# Limits and scaling of a fully bleaching resist film

## Model and dimensionless groups

I take a film occupying $0\le z\le d$, lit at normal incidence by collimated monochromatic light of photon energy $h\nu$. The intensity entering at $z=0$ is a constant $I_0$, so the dose after a time $t$ is $E=I_0t$. There is no scattering and no reflection at either face. The film holds one immobile photoactive compound with uniform initial number density $N_0$ and absorption cross-section $\sigma$. An absorbed photon converts a molecule into a transparent product with constant probability $\phi$.

Let $m(z,t)$ be the unconverted fraction and $I(z,t)$ the local intensity. Beer's law and first-order photolysis give the Dill equations,

$$\frac{\partial I}{\partial z}=-(Am+B)\,I,\qquad \frac{\partial m}{\partial t}=-C\,I\,m,\qquad A=\sigma N_0,\quad C=\frac{\phi\sigma}{h\nu},$$

with $m(z,0)=1$ and $I(0,t)=I_0$. The coefficient $B$ is a background absorption that does not bleach. I set $B=0$ until the last section.

Since $A$ is an inverse length and $C$ an inverse dose, I define

$$\zeta=Az,\qquad \varepsilon=CE,\qquad j=\frac{I}{I_0},\qquad a=Ad.$$

The equations become

$$\partial_\zeta j=-mj,\qquad \partial_\varepsilon m=-mj,\qquad j(0,\varepsilon)=m(\zeta,0)=1. \tag{1}$$

No parameter remains in (1). Intensity and time therefore act through their product, which is reciprocity, and the thickness enters as the point $\zeta=a$ at which I read the solution. The scales are a length $1/A$, a dose $1/C$, and a length per dose

$$\frac{C}{A}=\frac{\phi}{N_0h\nu},$$

from which the cross-section has cancelled. I call the film cleared when $m$ at the bottom has fallen to a threshold $m_t$, with $0<m_t<1$.

For numbers I model a diazonaphthoquinone (DNQ) resist of thickness 20 µm exposed at 405 nm. I assume $A$ = 0.5 µm⁻¹, $C$ = 0.02 cm²/mJ, $\phi$ = 0.3, $m_t$ = 0.2 and $I_0$ = 20 mW/cm². All numerical results belong to this model. Its scales are $1/A$ = 2 µm and $1/C$ = 50 mJ/cm², and its optical thickness is $a$ = 10. The photon energy of 3.06 eV implies $\sigma$ = 3.27 × 10⁻¹⁷ cm² and $N_0$ = 1.53 × 10²⁰ cm⁻³.

## The closed solution

I introduce the scaled local dose $u=\int_0^\varepsilon j\,d\varepsilon'$. The second equation of (1) gives $m=e^{-u}$. The two equations together give $\partial_\zeta j=\partial_\varepsilon m$, which I integrate over dose:

$$\partial_\zeta u=m-1=-(1-e^{-u}),\qquad u(0,\varepsilon)=\varepsilon. \tag{2}$$

This says $\partial_\zeta\ln(e^u-1)=-1$, so

$$u=\ln\left[1+(e^\varepsilon-1)e^{-\zeta}\right]. \tag{3}$$

From $m=e^{-u}$ and $j=\partial_\varepsilon u$ I obtain

$$m=\frac{1}{1+e^{-Az}\,(e^{CE}-1)},\qquad \frac{I}{I_0}=\frac{e^{CE}}{e^{CE}+e^{Az}-1}. \tag{4}$$

Exchanging $\zeta$ with $\varepsilon$ exchanges $m$ with $j$, in (1) and in (4). Each limit of the concentration profile in depth thus has a twin in the transmission as a function of dose.

## Small dose: a fixed absorber

Expanding (3) in $\varepsilon$ at fixed depth gives

$$u=\varepsilon e^{-\zeta}\left[1+\frac{\varepsilon}{2}\left(1-e^{-\zeta}\right)+O(\varepsilon^2)\right].$$

The leading term is Beer's law for the unexposed film. The correction is positive because the overlying material has begun to bleach, and it vanishes at the surface.

I can bound the departure at any dose. With $w=e^{-\zeta}$ and $k=e^\varepsilon-1$, the ratio $\ln(1+kw)/w$ increases as $w$ decreases, because the logarithm is concave. Hence

$$1\le\frac{u}{\varepsilon e^{-\zeta}}<\frac{e^\varepsilon-1}{\varepsilon},$$

and the upper value is approached at large depth. I place the end of the small-dose regime where this bound equals 2, at $\varepsilon=y_2$. Here $y_2$ = 1.26 is the positive root of $e^y-1=2y$. The corresponding dose is 62.8 mJ/cm², and below it Beer's law gives the local dose to within a factor of 2 at every depth.

## Large dose: a travelling front

I define $\zeta_f=Az_f=\ln(e^\varepsilon-1)$ and $s=\zeta-\zeta_f$. Then (4) reads

$$m=\frac{1}{1+e^{-s}},\qquad j=\frac{1-m}{1-e^{-\varepsilon}}. \tag{5}$$

The concentration profile is the same logistic curve at every positive dose. The dose shifts it, and the film shows the part between $\zeta=0$ and $\zeta=a$. The midpoint $m=1/2$ enters the film at $\varepsilon=\ln2$, and the slope there is $\partial m/\partial z=A/4$. The tails follow from the geometric series:

$$m=e^{s}-e^{2s}+\dots\quad(s\ll-1),\qquad 1-m=e^{-s}-e^{-2s}+\dots\quad(s\gg1).$$

The intensity takes a fixed shape at large dose, since $j=(1-m)(1+e^{-\varepsilon}+\dots)$. In the same limit the position and the rate of advance are

$$z_f=\frac{C}{A}E-\frac{e^{-CE}}{A}+O(e^{-2CE}),\qquad \frac{dz_f}{dE}=\frac{C/A}{1-e^{-CE}}. \tag{6}$$

The rate falls towards $C/A$ with an exponentially small correction. Its relative excess is less than $\delta$ once $\varepsilon>\ln(1+1/\delta)$, which for $\delta$ = 0.01 means doses above 231 mJ/cm². Each further micrometre then costs 25 mJ/cm², and the front moves at 0.800 µm/s.

I measure the width between $m=1/10$ and $m=9/10$. These levels lie at $s=\mp\ln9$, so

$$W=\frac{2\ln 9}{A},$$

which is 8.79 µm here. The whole of this zone lies inside the film when $m\le1/10$ at the surface and $m\ge9/10$ at the bottom, that is, for

$$\ln10\le\varepsilon\le\ln\left(1+\frac{e^a}{9}\right).$$

This window exists if $d\ge W$. My film has $d/W$ = 2.28 and contains the whole front between 115 and 390 mJ/cm².

By the exchange symmetry, the transmission $T=j(a,\varepsilon)$ is a logistic function of dose. For $a>\ln2$ it passes $1/2$ at $\varepsilon=\ln(e^a-1)$, here at 500 mJ/cm². Equations (4) to (6) give the following values.

| $E$ (mJ/cm²) | $z_f$ (µm) | $(A/C)\,dz_f/dE$ | $m$ at the bottom | $T$ |
|---|---|---|---|---|
| 50 | 1.08 | 1.582 | 0.9999 | 1.23 × 10⁻⁴ |
| 200 | 7.96 | 1.019 | 0.9976 | 0.00247 |
| 400 | 16.0 | 1.000 | 0.8808 | 0.119 |
| 600 | 24.0 | 1.000 | 0.1192 | 0.881 |

In the last row $z_f>d$, so the midpoint has left through the bottom of the film.

## Thin and thick films

I write $u_t=\ln(1/m_t)$ and $r=(1-m_t)/m_t$. Setting $m(a,\varepsilon)=m_t$ in (4) gives the clearing dose

$$\varepsilon_c=CE_c=\ln\left(1+re^{a}\right). \tag{7}$$

For a thin film, the Taylor series in $a$ is

$$\varepsilon_c=u_t+(1-m_t)\,a+\tfrac12m_t(1-m_t)\,a^2+O(a^3). \tag{8}$$

For a thick film, with $re^a\gg1$, I take the factor $re^a$ out of the logarithm:

$$\varepsilon_c=a+\ln r+\frac{e^{-a}}{r}+O\!\left(\frac{e^{-2a}}{r^2}\right). \tag{9}$$

The leading term of (8) is $E_c=u_th\nu/(\phi\sigma)$, which depends on the cross-section and not on the number of molecules. The leading term of (9) is $E_c=N_0d\,h\nu/\phi$, which supplies $1/\phi$ photons for each molecule in the film, whatever the cross-section. Raising $\sigma$ at fixed $N_0$ and $\phi$ therefore narrows the front as $1/\sigma$, while the clearing dose tends to this photon count.

To locate the crossover I use the energy balance. Integrating (2) through the film gives

$$\int_0^a(1-m)\,d\zeta=\varepsilon-u(a,\varepsilon).$$

The left side counts converted molecules, and the right side is the incident dose minus the transmitted dose. At clearing, the absorbed fraction of the light is

$$\eta=1-\frac{u_t}{\varepsilon_c}.$$

It starts as $(1-m_t)a/u_t$ in a thin film and approaches $1-u_t/(a+\ln r)$ in a thick one. I define the crossover by $\eta=1/2$, where the clearing dose is twice its thin-film limit. Putting $\varepsilon_c=2u_t$ in (7) gives

$$a_\times=\ln\left(1+\frac{1}{m_t}\right),$$

or a thickness of 3.58 µm. The table compares (7) with the three terms shown in each expansion; doses are in mJ/cm².

| $d$ (µm) | $a$ | $E_c$ from (7) | Thin form (8) | Thick form (9) | $\eta$ |
|---|---|---|---|---|---|
| 0.5 | 0.250 | 90.7 | 90.7 | 91.5 | 0.113 |
| 4 | 2 | 171.0 | 176.5 | 171.0 | 0.529 |
| 20 | 10 | 569.3 | 880.5 | 569.3 | 0.859 |

My film lies on the thick side. The three terms of (9) contribute 500, 69.3 and 5.67 × 10⁻⁴ mJ/cm², and the exposure takes 28.5 s. If the absorption coefficient stayed at $A$ throughout, clearing would require $\varepsilon=u_te^a$, which is 3110 times as much. Bleaching turns an exponential dependence on thickness into a linear one.

Compared with the leading terms of (8) and (9), the full clearing dose (7) lies above both at every thickness, as I plot for $A$ = 0.5 µm⁻¹, $C$ = 0.02 cm²/mJ, $m_t$ = 0.2 and $B=0$. It leaves the thin-film plateau of 80.5 mJ/cm², reaches twice that value at the crossover thickness of 3.58 µm, and then bends towards the photon count $N_0d\,h\nu/\phi$, which is proportional to $d$. At 20 µm my film needs only 1.14 times this count.

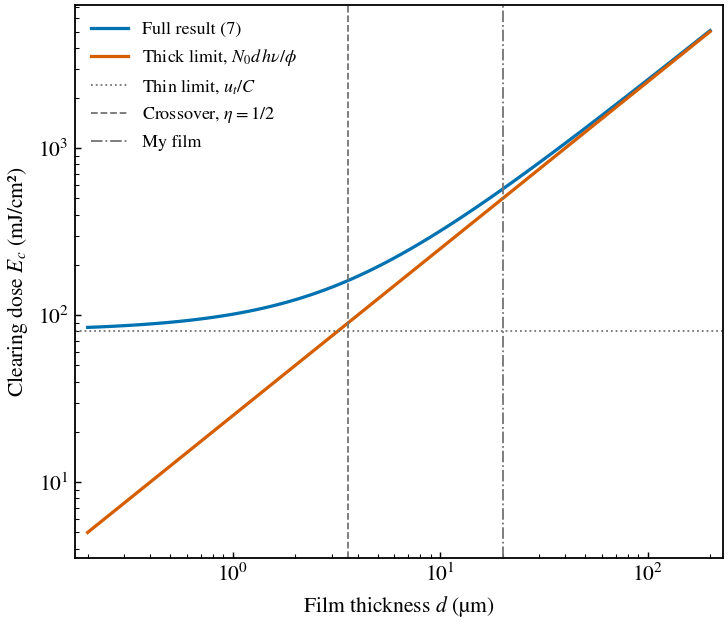

Thickness also sets how strongly the bottom responds to a relative change of dose. From (1) and (5), at clearing,

$$S=-\frac{\partial m}{\partial\ln E}=\frac{m_t(1-m_t)\,\varepsilon_c}{1-e^{-\varepsilon_c}}.$$

This tends to $m_tu_t$ = 0.322 for a thin film and grows as $m_t(1-m_t)(a+\ln r)$ for a thick one. My film has $S$ = 1.82.

## Limits of the threshold

To treat nearly complete conversion I rearrange (7):

$$\varepsilon_c=a+u_t+\ln\left[1-m_t(1-e^{-a})\right]=a+u_t-m_t(1-e^{-a})+O(m_t^2).$$

As $m_t\to0$ the costs of thickness and of conversion become additive. Each further factor of 10 in $m_t$ then costs $(\ln10)/C$ = 115 mJ/cm², at any thickness.

In the opposite limit $m_t\to1$, with $re^a\ll1$, I find $\varepsilon_c=re^a-\tfrac12r^2e^{2a}+\dots$. The exponential dependence on thickness returns, because the threshold is reached within the small-dose regime. The crossover $re^a=1$ lies at $1-m_t=1/(1+e^a)$, a converted fraction of 4.54 × 10⁻⁵ at the bottom of my film.

## Residual absorption

I now restore $B>0$, with $\beta=B/A$ and $b=Bd=\beta a$. The relation $m=e^{-u}$ still holds, and the integration over dose that led to (2) gives $\partial_\zeta u=-(1-e^{-u})-\beta u$. The clearing dose is then fixed by

$$a=\int_{u_t}^{\varepsilon_c}\frac{du}{1-e^{-u}+\beta u}. \tag{10}$$

I split the integrand into $1/(1+\beta u)$ and a remainder, whose integral is

$$\Delta=\int_{u_t}^{\varepsilon_c}\frac{e^{-u}\,du}{(1+\beta u)(1-e^{-u}+\beta u)}.$$

Setting $\beta=0$ and extending the upper limit to infinity both increase this integral, so $0<\Delta<-\ln(1-m_t)$. Integrating the first part and solving for the dose gives

$$\varepsilon_c=\frac{(1+\beta u_t)\,e^{\beta(a-\Delta)}-1}{\beta}. \tag{11}$$

Since $\Delta$ is bounded, I can take $a\to\infty$ at fixed $b$ and $m_t$. Dividing by (9), I obtain

$$\frac{E_c(B)}{E_c(0)}\to\frac{e^b-1}{b}=1+\frac b2+\frac{b^2}{6}+\dots \tag{12}$$

For a thick film the fully bleaching solution thus requires $Bd\ll1$; a small ratio $B/A$ is not sufficient. The ratio (12) reaches 2 at $b=y_2$ and grows as $e^b/b$ beyond that.

For large $\beta$ I use $\partial_\zeta\ln u=-\beta-(1-e^{-u})/u$. The fraction $(1-e^{-u})/u$ lies between 0 and 1, so $u_te^b<\varepsilon_c<u_te^{a+b}$. As $\beta\to\infty$ at fixed $b$, the two bounds close on the fixed-absorber result $u_te^b$, with a relative correction below $e^{b/\beta}-1$.

With an assumed $B$ = 0.01 µm⁻¹, my film has $\beta$ = 0.0200 and $b$ = 0.200. The bounds on $\Delta$ in (11) place the clearing dose between 638 and 652 mJ/cm², and solving (10) numerically gives 639 mJ/cm². This is 1.12 times the value for $B=0$, against 1.11 from the limit (12). The regime in which the dose grows about linearly with thickness extends from $a_\times/A$ = 3.58 µm to $y_2/B$ = 126 µm, and the 20 µm film lies between these crossovers.